\section{Premises and conventions}

A metal film contains a grain that extends through its whole thickness and is surrounded by a second grain. The $z$ axis is normal to the film, and $r$ is the distance from that axis. The boundary between the two grains is a surface of revolution $r(z)>0$, and ``inward'' means toward the axis. The two circles in which the boundary ends on the faces of the film are called its edges. The quantity sought is the radius above which grooves in the faces hold the boundary in place. The derivation rests on five premises.

\begin{enumerate}
\item The boundary has a free energy $\gamma_b$ per unit area, and a free surface has a free energy $\gamma_s$ per unit area. Both are constants, independent of orientation, with $0<\gamma_b\le\gamma_s$.
\item The two grains have the same free energy per unit volume, the same surface energy and, where the film lies on a substrate, the same interface energy.
\item The root of each groove is a circle of radius $R$ about the axis. The groove formed while the boundary met the face at a right angle, its two flanks are equally steep at the root, and the angle between them reached equilibrium. From then on the groove is static: the outer shape of the film stays fixed while the boundary moves, and an edge can slide over that fixed shape.
\item The grooves are small: their depth is much less than the film thickness. The distance $h$ between the planes of the two edges is identified with the film thickness.
\item The boundary remains a surface of revolution and moves so as to lower the free energy $G$, without thermal activation over barriers. It is called \emph{trapped} when every sufficiently small change of its position and slope raises $G$.
\end{enumerate}

The film first has a groove on each face, with the two roots at $r=R$, $z=\pm h/2$. Section~\ref{sec:one} treats a groove on one face alone.

\section{The angle of a groove}

Let $\theta$ be the angle between either flank and the plane of the film, measured at the root. While the groove is forming, the surface can change shape and the root is free to move. Take a unit length of the root line and push it deeper into the film by a small distance $\delta$.

\begin{quote}
\textbf{Predict.} Which areas grow, which area shrinks, and by how much? What value of $\theta$ makes the net change of free energy vanish?
\end{quote}

The boundary becomes shorter by $\delta$. On each flank, hold fixed a point at a horizontal distance $\ell$ from the root and a height $y$ above it, with $\ell$ so small that the flank is straight over this stretch. The stretch has the length $\sqrt{\ell^2+y^2}$, whose derivative with respect to $y$ is $\sin\theta$. Each flank therefore becomes longer by $\delta\sin\theta$. The volume displaced is $\ell\delta$, which tends to zero with $\ell$ and drops out of the balance. The free energy per unit length changes by $(2\gamma_s\sin\theta-\gamma_b)\,\delta$, and equilibrium requires this to vanish:
\begin{equation}
\sin\theta=\frac{\gamma_b}{2\gamma_s}\equiv m .
\label{eq:groove}
\end{equation}
Premise 1 gives $0<m\le 1/2$. By premise 3 the flanks keep this angle in all that follows.

\section{The energy change when the boundary moves}

With the outer shape fixed, a motion of the boundary replaces material of one grain by material of the other. By premise 2 this changes neither the volume energy nor the energy of the faces. Hence $G=\gamma_b A+\text{constant}$, where the area of a boundary with edges at heights $z_1<z_2$ is
\begin{equation}
A=2\pi\int_{z_1}^{z_2} f\,dz ,\qquad f=r\sqrt{1+r'^2}.
\label{eq:area}
\end{equation}
A prime denotes $d/dz$. Define the tilt $\psi$ of the boundary from the film normal by $\tan\psi=r'$, with $|\psi|<\pi/2$. Then
\begin{equation}
f=\frac{r}{\cos\psi},\qquad
\frac{\partial f}{\partial r}=\frac{1}{\cos\psi},\qquad
\frac{\partial f}{\partial r'}=r\sin\psi .
\label{eq:partials}
\end{equation}

Change $r(z)$ by a small function $\eta(z)$, and move each edge by a small step $(\delta r,\delta z)$. Since the edge lies on the changed surface, $\delta r=\eta+r'\,\delta z$ there, to first order. The change of area has one part from the integrand and one from the limits of integration:
\begin{equation}
\delta A=2\pi\int_{z_1}^{z_2}\left(\frac{\eta}{\cos\psi}+r\sin\psi\;\eta'\right)dz
+2\pi\left[\frac{r\,\delta z}{\cos\psi}\right]_{z_1}^{z_2}.
\label{eq:raw}
\end{equation}

\begin{quote}
\textbf{Predict.} After an integration by parts, one term belongs to the interior of the boundary and one to its edges. Which geometric quantity multiplies $\eta$ in the interior?
\end{quote}

Integrate the term in $\eta'$ by parts. Under the integral, $\eta$ is then multiplied by
\begin{equation}
\frac{1}{\cos\psi}-\tan\psi\sin\psi-r\,\frac{d\sin\psi}{dz}
=\cos\psi-r\,\frac{d\sin\psi}{dz}.
\end{equation}
At an edge, substitute $\eta=\delta r-\tan\psi\,\delta z$. The two edge terms combine to
\begin{equation}
r\sin\psi\,(\delta r-\tan\psi\,\delta z)+\frac{r\,\delta z}{\cos\psi}
=r\,(\sin\psi\,\delta r+\cos\psi\,\delta z).
\end{equation}
The first-order change of area is therefore
\begin{equation}
\delta A=2\pi\int_{z_1}^{z_2} rK\,\eta\,dz
+2\pi\Big[r\,(\sin\psi\,\delta r+\cos\psi\,\delta z)\Big]_{z_1}^{z_2},
\label{eq:first}
\end{equation}
where
\begin{equation}
K=\kappa_1+\kappa_2,\qquad
\kappa_1=\frac{\cos\psi}{r},\qquad
\kappa_2=-\frac{d\sin\psi}{dz}=-r''\cos^3\psi .
\label{eq:K}
\end{equation}
Here $\kappa_1$ is the principal curvature around the axis and $\kappa_2$ is the principal curvature through the thickness. Their sum $K$ is called the total curvature, with the sign chosen so that a cylinder has $K=1/r$. A boundary at rest must have $\delta A=0$ for every $\eta$ that vanishes at the edges, so it must have $K=0$ at every height.

\begin{quote}
\textbf{Predict.} Can the boundary be at rest in a film whose two faces are flat?
\end{quote}

It cannot. On a flat face $\delta z=0$, while $\delta r$ can have either sign. The edge term of Eq.~\eqref{eq:first} then vanishes for all allowed steps if and only if $\psi=0$, so the boundary must meet both faces at right angles. But $K=0$ means $d\sin\psi/dz=\cos\psi/r>0$. The tilt increases strictly from the lower face to the upper one and cannot be zero at both. To be at rest, the boundary needs at least one face that can hold a tilted edge.

\section{The shape with zero total curvature}

Since $\kappa_1$ is positive, $K=0$ requires $\kappa_2<0$, that is, $r''>0$.

\begin{quote}
\textbf{Predict.} Is the enclosed grain wider or narrower at mid-thickness than at the faces? To find its shape, try differentiating $r\cos\psi$.
\end{quote}

A function with $r''>0$ lies below its chord, so the grain is narrower in the middle. Using $r'=\tan\psi$ and Eq.~\eqref{eq:K},
\begin{equation}
\frac{d}{dz}(r\cos\psi)=\sin\psi-r\tan\psi\,\frac{d\sin\psi}{dz}=r\,r'K .
\end{equation}
For $K=0$ the product $r\cos\psi$ is thus a positive constant, which we call $a$. The condition $K=0$ also reads $r''\cos^3\psi=\cos\psi/r$. Inserting $\cos\psi=a/r$ in it, and in $1+r'^2=1/\cos^2\psi$, gives
\begin{equation}
r''=\frac{r}{a^2},\qquad r^2-a^2r'^2=a^2 .
\end{equation}
The first equation has the general solution $r=C_1e^{z/a}+C_2e^{-z/a}$, and the second fixes $4C_1C_2=a^2$. With $r>0$ both constants are positive, and the solution is the catenoid
\begin{equation}
r(z)=a\cosh\frac{z-z_0}{a},\qquad
\tan\psi=\sinh\frac{z-z_0}{a}.
\label{eq:cat}
\end{equation}
The constant $a$ is the radius of its neck, which lies at the height $z_0$.

Both edges have the radius $R$, so $z_0=0$. Let $\psi_e$ be the tilt at the upper edge; the tilt at the lower edge is $-\psi_e$. With the abbreviation $t=h/(2a)$, Eq.~\eqref{eq:cat} gives
\begin{equation}
\frac{R}{h}=\frac{\cosh t}{2t},\qquad
\sin\psi_e=\tanh t,\qquad
\cos\psi_e=\frac{1}{\cosh t}.
\label{eq:edge}
\end{equation}

\section{When a groove holds an edge}

The upper edge sits in the root of its groove, and the flanks rise from it on both sides. To leave the root it must slide a distance $\sigma>0$ along one of them. The step is
\begin{equation}
(\delta r,\delta z)=\sigma\,(\mp\cos\theta,\ \sin\theta),
\label{eq:step}
\end{equation}
with the upper sign for the inner flank and the lower sign for the outer flank.

\begin{quote}
\textbf{Predict.} An inward slide makes the edge circle smaller but the boundary taller. At what tilt $\psi_e$ do the two effects cancel?
\end{quote}

On the catenoid $K=0$, so the integral in Eq.~\eqref{eq:first} vanishes, however the interior adjusts to the slide. Inserting Eq.~\eqref{eq:step} in the edge term gives
\begin{equation}
\begin{aligned}
\delta G&=2\pi R\,\gamma_b\,\sigma\,(\cos\psi_e\sin\theta\mp\sin\psi_e\cos\theta)\\
&=2\pi R\,\gamma_b\,\sigma\,\sin(\theta\mp\psi_e).
\end{aligned}
\label{eq:slide}
\end{equation}
At the lower edge, $\psi$ and $\delta z$ both have the opposite sign, and the term enters Eq.~\eqref{eq:first} with a minus sign. The same expression results.

An outward slide raises $G$, because $0<\theta+\psi_e<\pi$. An inward slide raises $G$ to first order if
\begin{equation}
\psi_e<\theta ,
\label{eq:hold}
\end{equation}
and lowers it if $\psi_e>\theta$. At $\psi_e=\theta$ the two effects cancel, and the boundary stands perpendicular to the inner flank. Dividing Eq.~\eqref{eq:slide} by the edge length $2\pi R$ and by $\sigma$ gives the force per unit length that holds the edge against an inward slide,
\begin{equation}
F=\gamma_b\sin(\theta-\psi_e).
\label{eq:force}
\end{equation}
A negative $F$ drives the edge out of the root.

\section{The critical radius}

By Eqs.~\eqref{eq:groove} and \eqref{eq:edge}, the holding condition \eqref{eq:hold} is $\tanh t<m$, or
\begin{equation}
t<t_c=\operatorname{artanh}m .
\label{eq:tc}
\end{equation}
Because $m\le1/2$, we have $t_c\le\tfrac12\ln 3<1$.

\begin{quote}
\textbf{Predict.} Does this condition select the large grains or the small ones? Decide from the sign of $dR/dt$ at fixed $h$.
\end{quote}

Differentiating the first relation of Eq.~\eqref{eq:edge} gives
\begin{equation}
\frac{d}{dt}\,\frac{R}{h}=-\frac{w(t)}{2t^2},\qquad
w(t)=\cosh t-t\sinh t .
\label{eq:w}
\end{equation}
For $|t|<1$ the product $t\tanh t$ is less than 1, so $w>0$. As $t$ rises from zero to $t_c$, the radius $R$ therefore falls steadily from infinity to a value $R_c$. The condition selects the large grains. With $\cosh t_c=1/\sqrt{1-m^2}$, the critical neck radius and the critical groove radius are
\begin{equation}
a_c=\frac{h}{2\operatorname{artanh}m},\qquad
R_c=\frac{h}{2\sqrt{1-m^2}\,\operatorname{artanh}m}.
\label{eq:Rc}
\end{equation}
For each $R>R_c$ there is one catenoid with $t<t_c$, and both grooves hold its edges. For $R<R_c$, any catenoid that joins the two roots has $t>t_c$, and an inward slide of an edge lowers its energy. Such a grain is not trapped.

\section{Stability of the interior}

Trapping requires a minimum of $G$. For displacements that leave the edges in the roots, $K=0$ removes the first-order change, so the second-order change decides.

\begin{quote}
\textbf{Predict.} With both edges held and $t<t_c$, can the boundary lower its area by pinching in at the neck?
\end{quote}

The second derivatives of $f$ are $\partial^2f/\partial r^2=0$, $\partial^2f/\partial r\,\partial r'=\sin\psi$ and $\partial^2f/\partial r'^2=r\cos^3\psi$. Put $s=z/a$, and let a dot denote $d/ds$. On the catenoid, $\sin\psi=\tanh s$ and $r\cos^3\psi=a/\cosh^2s$. The second-order term in the Taylor expansion of Eq.~\eqref{eq:area} is then
\begin{equation}
\begin{aligned}
A_2&=2\pi\int_{-t}^{t}\left(\eta\dot\eta\tanh s+\frac{\dot\eta^2}{2\cosh^2s}\right)ds\\
&=\pi\int_{-t}^{t}\frac{\dot\eta^2-\eta^2}{\cosh^2s}\,ds .
\end{aligned}
\label{eq:second}
\end{equation}
The second line follows by writing $\eta\dot\eta$ as the derivative of $\eta^2/2$ and integrating by parts. The end term, proportional to $\eta^2\tanh s$, vanishes because $\eta=0$ at the edges.

The integrand is a difference, and its sign is settled with the function $w$ of Eq.~\eqref{eq:w}. Since $\dot w=-s\cosh s$,
\begin{equation}
\frac{d}{ds}\left(\frac{\dot w}{\cosh^2s}\right)
=-\frac{d}{ds}\left(\frac{s}{\cosh s}\right)
=-\frac{w}{\cosh^2s}.
\end{equation}
Wherever $w>0$, this relation gives the identity
\begin{equation}
\frac{\dot\eta^2-\eta^2}{\cosh^2s}
=\frac{(\dot\eta-\eta\,\dot w/w)^2}{\cosh^2s}
+\frac{d}{ds}\left(\frac{\eta^2\,\dot w}{w\cosh^2s}\right),
\label{eq:square}
\end{equation}
because on the right the terms in $\eta\dot\eta$ cancel, and so do the terms in $\eta^2\dot w^2/w^2$. For $t<t_c<1$ the function $w$ is positive over the whole interval. The total derivative integrates to zero, and what remains is the integral of a square. It vanishes only if $\eta$ is a multiple of $w$, and the condition $\eta=0$ at an edge makes that multiple zero. Hence $A_2>0$: a small pinching of the neck raises the area.

A general small displacement combines a slide of the edges with a change at fixed edges. The slide raises $G$ in proportion to $\sigma$, and for a sufficiently small displacement this outweighs every second-order term that contains $\sigma$. The remaining second-order term is $\gamma_bA_2>0$. The catenoid with $t<t_c$ is therefore trapped in the sense of premise 5.

\section{Shallow flanks}

\begin{quote}
\textbf{Predict.} For $m\ll1$, what does $R_c$ become in terms of $h$, $\gamma_s$ and $\gamma_b$? Does it matter whether the in-plane radius is measured at the neck or at the groove?
\end{quote}

Use the series $\operatorname{artanh}m=m\,[1+m^2/3+O(m^4)]$ and $(1-m^2)^{-1/2}=1+m^2/2+O(m^4)$, together with $1/(2m)=\gamma_s/\gamma_b$. Equation~\eqref{eq:Rc} becomes
\begin{equation}
\begin{aligned}
a_c&=h\,\frac{\gamma_s}{\gamma_b}\left[1-\frac{m^2}{3}+O(m^4)\right],\\
R_c&=h\,\frac{\gamma_s}{\gamma_b}\left[1+\frac{m^2}{6}+O(m^4)\right].
\end{aligned}
\label{eq:series}
\end{equation}
The two radii agree at leading order. With small static grooves on both faces, the catenoid with $t<t_c$ thus exists and stays trapped when
\begin{equation}
\boxed{\;R>R_c\simeq h\,\frac{\gamma_s}{\gamma_b}\;}
\label{eq:result}
\end{equation}

The same threshold can be written as a limit on curvature. Integrate $\kappa_1=d\sin\psi/dz$ through the thickness, and let $\bar\kappa_1$ be the average of $\kappa_1$ over $z$. This gives $h\bar\kappa_1=2\sin\psi_e$, and condition \eqref{eq:hold} becomes
\begin{equation}
h\,\bar\kappa_1<2\sin\theta=\frac{\gamma_b}{\gamma_s},
\label{eq:mean}
\end{equation}
with no expansion in $m$. The left side grows with the thickness, while each of the two grooves contributes the fixed amount $\sin\theta$ to the right side.

\section{A groove on one face}
\label{sec:one}

Now let the film lie on a flat, rigid substrate at $z=0$, with a single groove whose root is at $r=R$, $z=h$. The lower edge slides freely along the substrate.

\begin{quote}
\textbf{Predict.} Where does the neck of the catenoid lie now? Use Eq.~\eqref{eq:mean} to anticipate the factor by which the critical radius changes.
\end{quote}

The lower face is flat, and by premise 2 the two grains have the same interface energy there. The edge term of Eq.~\eqref{eq:first} therefore requires $\psi=0$ at $z=0$. In Eq.~\eqref{eq:cat} this sets $z_0=0$, so the neck lies on the substrate. With $t$ now defined as $t=h/a$, the upper edge obeys
\begin{equation}
\frac{R}{h}=\frac{\cosh t}{t},\qquad \sin\psi_e=\tanh t .
\label{eq:edgeone}
\end{equation}
This boundary is the upper half of the catenoid in a film of thickness $2h$ with two grooves.

Equation~\eqref{eq:slide} involves the upper edge and its groove alone, so the holding condition is again $t<\operatorname{artanh}m$. The proof of stability carries over to the interval $0\le s\le t$. Although $\eta$ is now free at $s=0$, the end terms in Eqs.~\eqref{eq:second} and \eqref{eq:square} vanish there because $\tanh0=0$ and $\dot w(0)=0$. Inserting $t_c$ in Eq.~\eqref{eq:edgeone} gives the critical radius for one groove:
\begin{equation}
\boxed{\;R_c^{(1)}=\frac{h}{\sqrt{1-m^2}\,\operatorname{artanh}m}=2R_c\simeq 2h\,\frac{\gamma_s}{\gamma_b}\;}
\label{eq:one}
\end{equation}
At equal $h$, the factor of 2 holds for every $m$ allowed by premise 1. A grain with $R_c<R<2R_c$ is trapped by two grooves and is not trapped by one.

\section{Numerical illustration}

Take a silver contact layer of thickness $h=500$~nm on a flat substrate, with a clean free upper surface. Represent it by a model film that obeys premises 1 to 5, with the assumed energies $\gamma_s=1.2$~J/m$^2$ and $\gamma_b=0.4$~J/m$^2$. The results below are those of this model.

Equation~\eqref{eq:groove} gives $m=0.167$ and a flank angle $\theta=9.59^\circ$, and Eq.~\eqref{eq:tc} gives $t_c=0.168$. The film has one free face, so Eq.~\eqref{eq:one} applies:
\begin{equation}
R_c^{(1)}=3014\ \text{nm},\qquad
2h\,\frac{\gamma_s}{\gamma_b}=3000\ \text{nm}.
\end{equation}
The full value exceeds the leading term by 0.47\,\%, in agreement with the correction $m^2/6$ of Eq.~\eqref{eq:series}. The same film with both faces free and grooved has, from Eq.~\eqref{eq:Rc},
\begin{equation}
R_c=1507\ \text{nm},\qquad
h\,\frac{\gamma_s}{\gamma_b}=1500\ \text{nm}.
\end{equation}

\begin{quote}
\textbf{Predict.} Consider two separate grains in the supported film, with groove radii of 2000~nm and 4000~nm. Which one is trapped? Would a second groove change the fate of the other?
\end{quote}

For each grain, solve the first relation of Eq.~\eqref{eq:edgeone} for $t$ in the range $0<t<1$. The second relation then gives the tilt, and Eq.~\eqref{eq:force} gives the holding force.

For $R=4000$~nm the solution is $t=0.126$, and the edge is tilted by $\psi_e=7.20^\circ$. This is less than $\theta$, the holding force is $F=0.0167$~N/m, and the grain is trapped.

For $R=2000$~nm the solution is $t=0.258$, with $\psi_e=14.6^\circ$. This exceeds $\theta$, the force is $F=-0.0352$~N/m, and the edge leaves the root along the inner flank. With grooves on both faces, Eq.~\eqref{eq:edge} gives the same grain $t=0.126$ and $\psi_e=7.20^\circ$, which is less than $\theta$, so two grooves trap it.

The holding condition $\psi_e<\theta$ can be read off for any grain from the plot of the edge tilt against the groove radius, drawn for one groove and for two at $h=500$~nm. The tilt falls as $R$ grows and passes below the flank angle $\theta=9.59^\circ$ at $R_c=1507$~nm with two grooves, but only at $R_c^{(1)}=3014$~nm with one. Between these radii the two curves lie on opposite sides of $\theta$, so the second groove decides whether the grain is trapped.

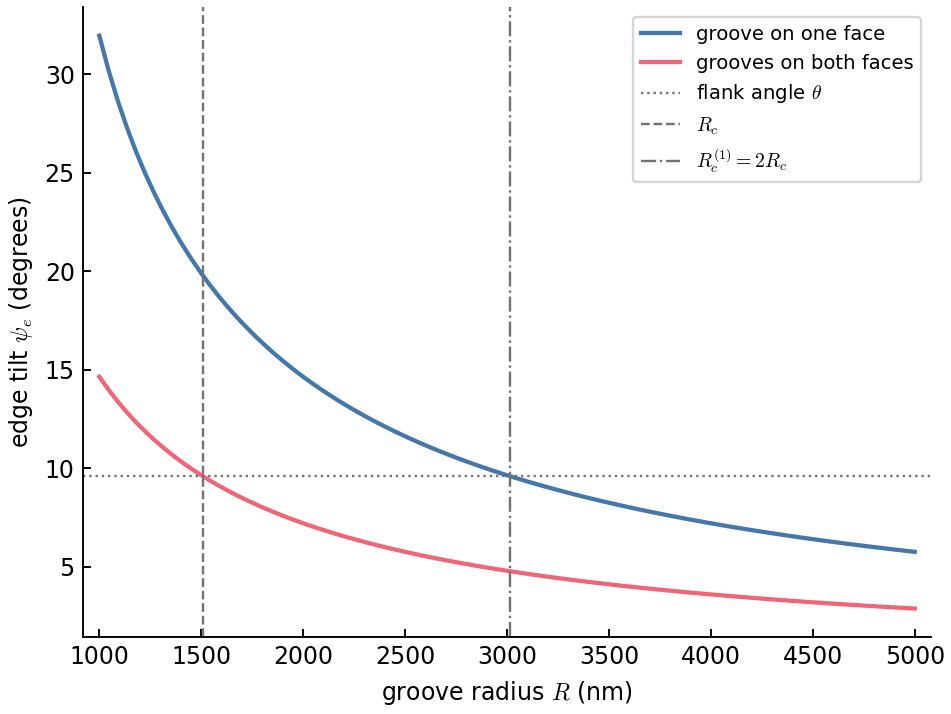

